# Unbiased Ohmic spin-boson model at $T=0$: Mittag-Leffler dynamics and quality factor

## 1. Model and premises

Two localised states $|\pm\rangle$, with $\sigma_z|\pm\rangle=\pm|\pm\rangle$, are degenerate, coupled by a tunnelling frequency $\Delta>0$, and linearly coupled to oscillators:

$$
H=-\frac{\hbar\Delta}{2}\sigma_x+\sum_k\hbar\omega_k b_k^\dagger b_k+\frac{\sigma_z}{2}\sum_k\hbar g_k(b_k+b_k^\dagger).
$$

**Ohmic bath.** The convention for the dimensionless coupling $\alpha$ is

$$
J(\omega)=\sum_k g_k^2\,\delta(\omega-\omega_k)=2\alpha\,\omega\,e^{-\omega/\omega_c},\qquad 0<\alpha<1 .
$$

**Preparation.** For $t<0$ the system is held in $|+\rangle$, and the bath is in its ground state for that position. At $t=0$ the system is released. Sought: $P(t)=\langle\sigma_z(t)\rangle$, with $P(0)=1$.

**Approximations.**

- (A) A factorisation, stated in Section 3, which gives the kernel of the noninteracting-blip approximation (NIBA).
- (B) The scaling limit $\omega_c\to\infty$ at fixed
$$\Delta_r=\Delta\left(\frac{\Delta}{\omega_c}\right)^{\alpha/(1-\alpha)} .$$

## 2. Displaced frame and bath correlation

Let $B=\sum_k(g_k/\omega_k)(b_k^\dagger-b_k)$ and $U=e^{\sigma_zB/2}$. Then

$$
Ub_kU^\dagger=b_k-\frac{g_k}{2\omega_k}\sigma_z .
$$

Since $\sigma_z^2=1$, the linear coupling cancels and leaves a constant. With $\sigma_+=|+\rangle\langle-|$ and $\sigma_-=\sigma_+^\dagger$, one has $U\sigma_+U^\dagger=\sigma_+e^{B}$. Up to the constant,

$$
UHU^\dagger=-\frac{\hbar\Delta}{2}\left(\sigma_+e^{B}+\sigma_-e^{-B}\right)+\sum_k\hbar\omega_kb_k^\dagger b_k .
$$

The initial state becomes $|+\rangle\langle+|\otimes\rho_B$, where $\rho_B$ is the oscillator vacuum. $U$ commutes with $\sigma_z$, so $P(t)$ can be computed in this frame.

In the interaction picture $X(t)=e^{B(t)}$, with

$$
B(t)=\sum_k\frac{g_k}{\omega_k}\left(b_k^\dagger e^{i\omega_kt}-b_ke^{-i\omega_kt}\right).
$$

Two ingredients give the correlation function:

$$
[B(t),B(0)]=2i\sum_k\frac{g_k^2}{\omega_k^2}\sin\omega_kt,
$$

$$
\left\langle\left(B(t)-B(0)\right)^2\right\rangle=-2\sum_k\frac{g_k^2}{\omega_k^2}(1-\cos\omega_kt).
$$

The commutator is a number and $B(t)-B(0)$ is linear in the oscillators, so

$$
\langle X(t)X^\dagger(0)\rangle
=e^{-\frac12[B(t),B(0)]}\,e^{\frac12\langle(B(t)-B(0))^2\rangle}
=e^{-Q(t)},
$$

$$
Q(t)=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\left(1-e^{-i\omega t}\right)
=2\alpha\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega/\omega_c}\left(1-e^{-i\omega t}\right)
=2\alpha\ln(1+i\omega_ct).
$$

The last step is Frullani's integral. Replacing $B$ by $-B$ leaves the result unchanged, so $\langle X^\dagger(t)X(0)\rangle=e^{-Q(t)}$ too.

## 3. Equation for $P(t)$

Write $V(t)=-\frac{\hbar\Delta}{2}[\sigma_+X(t)+\sigma_-X^\dagger(t)]$. Inserting the integrated von Neumann equation into itself once gives

$$
\dot P(t)=-\frac{i}{\hbar}\mathrm{Tr}\,\sigma_z[V(t),\rho(0)]
-\frac1{\hbar^2}\int_0^t dt'\,\mathrm{Tr}\,\sigma_z[V(t),[V(t'),\rho(t')]] .
$$

The first term vanishes: $V$ flips the spin, whereas $\rho(0)$ is spin-diagonal. In the second term the two flips select the spin-diagonal part of $\rho(t')$.

**Approximation (A).** Replace that part by $p_+(t')|+\rangle\langle+|\otimes\rho_B+p_-(t')|-\rangle\langle-|\otimes\rho_B$, where $p_++p_-=1$ and $p_+-p_-=P$.

Because $\sigma_z$ anticommutes with $V$, cyclicity of the trace gives

$$
\mathrm{Tr}\,\sigma_z[V,[V',\rho]]=2\,\mathrm{Tr}\,\sigma_z(VV'+V'V)\rho
=\hbar^2\Delta^2\,\mathrm{Re}\,e^{-Q(t-t')}\,P(t').
$$

Here $V=V(t)$, $V'=V(t')$ and $\rho=\rho(t')$. Therefore

$$
\dot P(t)=-\int_0^tdt'\,K(t-t')P(t'),\qquad
K(t)=\Delta^2\,\mathrm{Re}\,(1+i\omega_ct)^{-2\alpha}.
$$

With $\hat P(\lambda)=\int_0^\infty e^{-\lambda t}P(t)\,dt$, the convolution theorem gives

$$
\hat P(\lambda)=\frac{1}{\lambda+\hat K(\lambda)} .
$$

## 4. Kernel in the scaling limit

Take $\lambda>0$. The function $e^{-\lambda t}(1+i\omega_ct)^{-2\alpha}$ has its branch point at $t=i/\omega_c$ and is analytic in the fourth quadrant. Its algebraic factor vanishes at infinity, so Jordan's lemma permits the rotation $t=-i\tau$:

$$
\hat K(\lambda)=\Delta^2\int_0^\infty d\tau\,\frac{\sin\lambda\tau}{(1+\omega_c\tau)^{2\alpha}}
=\Delta^2\omega_c^{-2\alpha}\int_0^\infty d\tau\,\frac{\sin\lambda\tau}{(\tau+\omega_c^{-1})^{2\alpha}} .
$$

The prefactor is $\Delta^2\omega_c^{-2\alpha}=\Delta_r^{2-2\alpha}$. One integration by parts, with vanishing boundary terms, gives

$$
\hat K(\lambda)=\Delta_r^{2-2\alpha}\,\frac{2\alpha}{\lambda}\int_0^\infty d\tau\,
\frac{1-\cos\lambda\tau}{(\tau+\omega_c^{-1})^{2\alpha+1}} .
$$

The integrand is nonnegative and grows monotonically as $\omega_c$ increases. Monotone convergence allows $\omega_c^{-1}\to0$ under the integral. The limit is finite for $0<\alpha<1$: the integrand behaves as $\tau^{1-2\alpha}$ at small $\tau$ and is bounded by a multiple of $\tau^{-2\alpha-1}$ at large $\tau$. Undoing the integration by parts leaves a standard sine integral:

$$
\int_0^\infty d\tau\,\frac{\sin\lambda\tau}{\tau^{2\alpha}}
=\Gamma(1-2\alpha)\cos(\pi\alpha)\,\lambda^{2\alpha-1}.
$$

At $\alpha=1/2$ the product $\Gamma(1-2\alpha)\cos(\pi\alpha)$ is read as its limit $\pi/2$. Define

$$
\boxed{\;\Delta_{\rm eff}=\left[\Gamma(1-2\alpha)\cos(\pi\alpha)\right]^{1/(2-2\alpha)}\Delta_r\;}
\qquad\text{and}\qquad \beta=2-2\alpha .
$$

Then $\hat K(\lambda)=\Delta_{\rm eff}^{\beta}\lambda^{1-\beta}$ and

$$
\hat P(\lambda)=\frac{\lambda^{\beta-1}}{\lambda^\beta+\Delta_{\rm eff}^\beta} .
$$

The scaling-limit $P(t)$ is the function with this transform.

## 5. Mittag-Leffler solution

For $\lambda>\Delta_{\rm eff}$ expand the geometric series:

$$
\hat P(\lambda)=\sum_{n=0}^\infty(-1)^n\Delta_{\rm eff}^{\beta n}\lambda^{-\beta n-1}.
$$

Since $\int_0^\infty e^{-\lambda t}t^{\beta n}dt=\Gamma(\beta n+1)\lambda^{-\beta n-1}$, each term can be inverted. The series of absolute values has a finite transform for $\lambda>\Delta_{\rm eff}$, which justifies exchanging sum and integral. Uniqueness of the Laplace transform gives

$$
\boxed{\;P(t)=\sum_{n=0}^\infty\frac{\left[-(\Delta_{\rm eff}t)^{2-2\alpha}\right]^n}{\Gamma\left((2-2\alpha)n+1\right)}
=E_{2-2\alpha}\left(-(\Delta_{\rm eff}t)^{2-2\alpha}\right)\;}
$$

Check: for $\alpha\to0$, $\Delta_{\rm eff}\to\Delta$ and the series becomes $\cos\Delta t$.

## 6. Poles and quality factor

Cut the $\lambda$ plane along the negative real axis, $|\arg\lambda|<\pi$. Poles satisfy $\lambda^\beta=-\Delta_{\rm eff}^\beta$, hence $|\lambda|=\Delta_{\rm eff}$ and $\beta\arg\lambda=\pm\pi,\pm3\pi,\dots$. Since $\beta<2$, the values $\pm3\pi$ and beyond violate $|\arg\lambda|<\pi$. The values $\pm\pi$ are admissible if $\beta>1$, that is, $\alpha<1/2$. In that range

$$
\lambda_\pm=\Delta_{\rm eff}e^{\pm i\pi/\beta}=-\gamma\pm i\Omega .
$$

Set

$$
\varphi=\frac{\pi}{\beta}-\frac{\pi}{2}=\frac{\pi\alpha}{2-2\alpha},\qquad 0<\varphi<\frac{\pi}{2}.
$$

Then $\gamma=\Delta_{\rm eff}\sin\varphi$ and $\Omega=\Delta_{\rm eff}\cos\varphi$. With the quality factor defined as $\Omega/\gamma$,

$$
\boxed{\;\frac{\Omega}{\gamma}=\cot\frac{\pi\alpha}{2-2\alpha},\qquad 0<\alpha<\tfrac12\;}
$$

It depends on $\alpha$ alone and tends to zero as $\alpha\to1/2$.

## 7. Full decomposition and the end of oscillations

Each pole has residue $\lambda^{\beta-1}/(\beta\lambda^{\beta-1})=1/\beta$ in $\hat P$. Closing the inversion contour around the cut adds

$$
\frac1{2\pi i}\int_0^\infty dx\,e^{-xt}\left[\hat P(xe^{-i\pi})-\hat P(xe^{i\pi})\right].
$$

The arcs at infinity and at the origin do not contribute, because $\hat P\to0$ and $\lambda\hat P\to0$ there, respectively. With $x=\Delta_{\rm eff}y$, for $0<\alpha<1/2$,

$$
P(t)=\frac{e^{-\gamma t}\cos\Omega t}{1-\alpha}
-\frac{\sin2\pi\alpha}{\pi}\int_0^\infty dy\,
\frac{y^{1-2\alpha}\,e^{-y\Delta_{\rm eff}t}}{y^{4-4\alpha}+2y^{2-2\alpha}\cos2\pi\alpha+1} .
$$

The three coupling ranges follow:

- **$0<\alpha<1/2$:** a damped oscillation plus a negative, non-oscillating cut term. By Watson's lemma the cut term tends to $-\pi^{-1}\sin(2\pi\alpha)\,\Gamma(2-2\alpha)(\Delta_{\rm eff}t)^{-(2-2\alpha)}$ at long times. This outlasts the exponential, so $P(t)$ changes sign a finite number of times.
- **$\alpha=1/2$:** $\beta=1$ and $P(t)=e^{-\Delta_{\rm eff}t}$, with $\Delta_{\rm eff}=\pi\Delta^2/(2\omega_c)$.
- **$1/2<\alpha<1$:** there are no poles, and the cut term is the whole solution. Its prefactor $-\sin2\pi\alpha$ is positive, and its denominator equals $|y^{\beta}+e^{2\pi i\alpha}|^2>0$. Hence $P(t)$ is positive and decreases monotonically.

The oscillating term therefore disappears at $\alpha=1/2$.

The plot below shows the scaling-limit $P(t)$ against $\Delta_{\rm eff}t$ for three couplings below $\alpha=1/2$ and for $\alpha=1/2$ itself. As $\alpha$ grows, the swing below zero becomes shallower, and at $\alpha=1/2$ only a monotonic, positive decay remains.

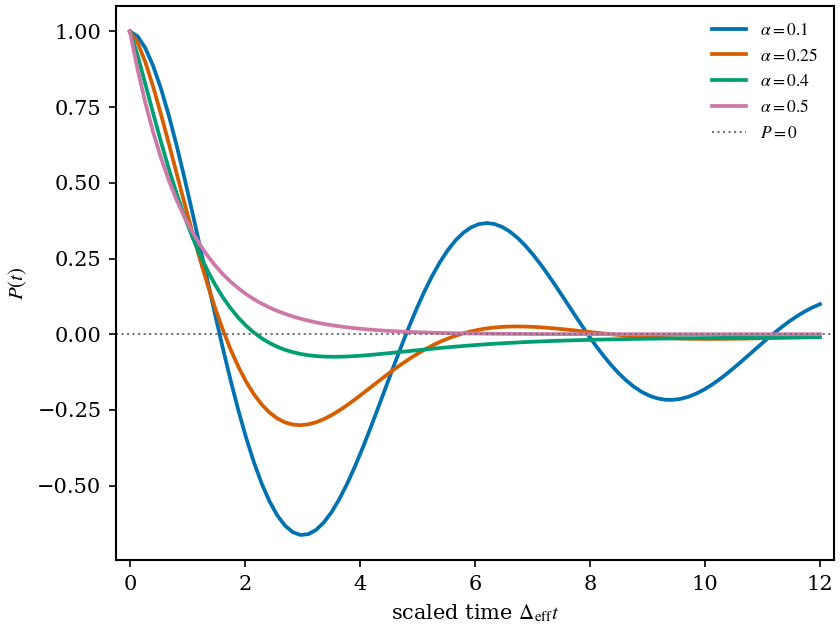

## 8. Illustration: rf SQUID at $\alpha=$ 0.25

**Mapping.** Consider a model rf SQUID with two degenerate flux wells a distance $\delta\Phi$ apart, shunted by a resistance $R$. Measured from the midpoint, the flux is $\Phi=(\delta\Phi/2)\sigma_z$. The coupling in $H$ then reads $\Phi\sum_k\hbar\kappa_k(b_k+b_k^\dagger)$ with $\kappa_k=g_k/\delta\Phi$.

Let the same coupling act on the continuous flux coordinate. Solving $\dot b_k=-i\omega_kb_k-i\kappa_k\Phi$ and integrating by parts gives the mean bath current on the flux:

$$
-\int_0^tdt'\,\eta(t-t')\dot\Phi(t'),\qquad
\eta(t)=\sum_k\frac{2\hbar\kappa_k^2}{\omega_k}\cos\omega_kt
=\frac{4\alpha\hbar}{\delta\Phi^2}\,\frac{\omega_c}{1+\omega_c^2t^2} .
$$

Two further terms drop out. The one proportional to $\Phi(0)$ is cancelled by the initial bath displacement. The one proportional to $\Phi(t)$ comes from an energy $\propto\Phi^2$, which is compensated in the potential and is constant on the two states.

For flux motion slow compared with $1/\omega_c$, the current is $-\dot\Phi\int_0^\infty\eta\,dt$. Setting it equal to $-\dot\Phi/R$ yields

$$
\frac1R=\frac{2\pi\hbar\alpha}{\delta\Phi^2}
\quad\Longrightarrow\quad
R=\frac{\delta\Phi^2}{2\pi\hbar\,\alpha}.
$$

**Inputs.** The following are assumed model parameters:

- well separation $\delta\Phi=$ 0.5 $\Phi_0$, where $\Phi_0=\pi\hbar/e$ is the flux quantum and $e$ the elementary charge;
- bare tunnelling frequency $\Delta=$ 10⁹ s$^{-1}$;
- bath cutoff $\omega_c=$ 10¹² s$^{-1}$.

All frequencies are angular. The temperature is zero, and the scaling-limit formulas are used.

**Results.**

| Quantity | Value |
|---|---|
| Shunt resistance $R$ | 6450 Ω |
| $\Delta_r$ | 1.00 × 10⁸ s$^{-1}$ |
| $\Delta_{\rm eff}$ | 1.16 × 10⁸ s$^{-1}$ |
| $\Omega$ | 1.01 × 10⁸ s$^{-1}$ |
| $\gamma$ | 5.81 × 10⁷ s$^{-1}$ |
| Quality factor $\Omega/\gamma$ | 1.73 |

Here $\varphi=\pi/6$, so the quality factor is $\sqrt3$ whatever values are assumed for $\Delta$, $\omega_c$ and $\delta\Phi$. Over one period $2\pi/\Omega=$ 62.4 ns the envelope of the pole term shrinks by the factor $e^{-2\pi\gamma/\Omega}=$ 0.0266.

At half a period, $t=\pi/\Omega=$ 31.2 ns, the pole term is −0.217 and the cut term is −0.0359. Their sum is $P=$ −0.253: the flux is then more likely to be found in the well opposite to the initial one.